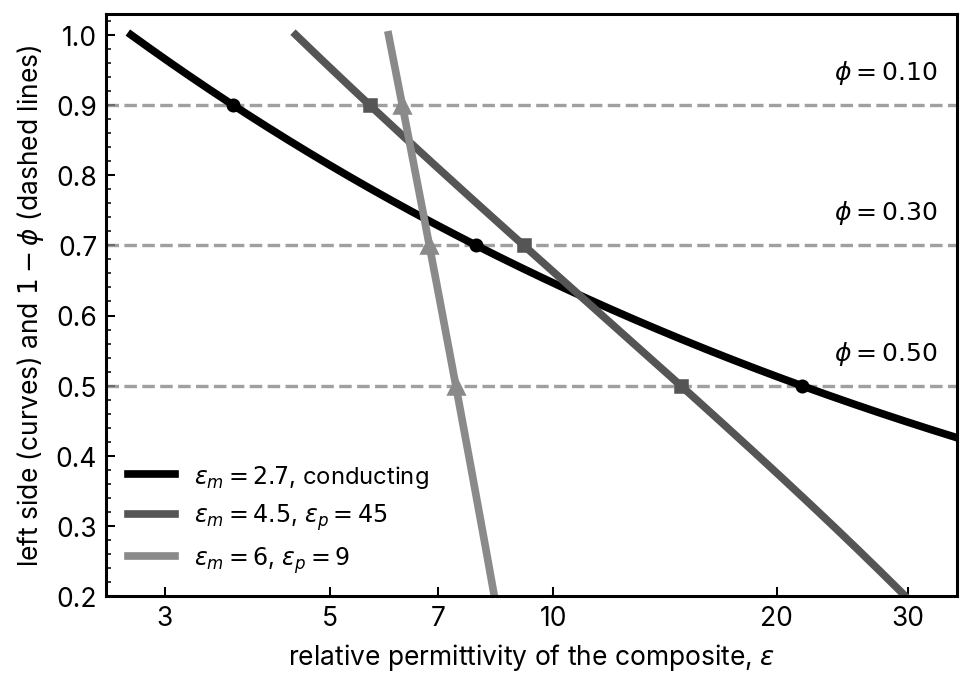

This is a graphical solution of the Hanai–Bruggeman equation for spheres dispersed in a matrix:

$$\frac{\varepsilon_p-\varepsilon}{\varepsilon_p-\varepsilon_m}\left(\frac{\varepsilon_m}{\varepsilon}\right)^{1/3}=1-\phi$$

Here $\varepsilon_m$, $\varepsilon_p$ and $\varepsilon$ are the relative permittivities of matrix, spheres and composite, and $\phi$ is the sphere volume fraction. For conducting spheres the first factor becomes 1. Suppose you want the highest $\varepsilon$.

**1. Fix the loading and read across.** Follow a dashed line to its markers; the rightmost one wins. Do this for all three lines: the winner changes each time. At $\phi=0.10$ the matrix decides, at $\phi=0.50$ the filler.

**2. Turn crossings into switching points.** Where two curves cross, both composites have the same $\varepsilon$ at the same loading. The light and dark grey curves meet at a height of about 0.85, so the lead changes at $\phi\approx0.15$. Now read the crossing of the dark grey and black curves. Check your $\phi$ with $\varepsilon=2.7(1-\phi)^{-3}$, which should return the permittivity directly below that crossing, about 11. The remaining crossing only settles second place.

**3. Fix the target and read upwards.** At a chosen $\varepsilon$, the highest curve needs the least filler. For $\varepsilon=20$, black stands near 0.51 and dark grey near 0.38: loadings of about 0.49 and 0.62. Light grey is absent, since its composite cannot exceed $\varepsilon_p=9$.

**4. Read slope as tolerance.** On the logarithmic axis, a flatter curve means a larger relative change in $\varepsilon$ for the same error in $\phi$. Black is flattest at the $\phi=0.50$ line, where it wins: raising $\phi$ by 0.01 multiplies $\varepsilon$ by $(0.50/0.49)^3\approx1.06$.

That win also leans hardest on the model, which assumes widely separated sphere sizes and no conducting path across the sample. If the spheres link up, the black curve no longer applies.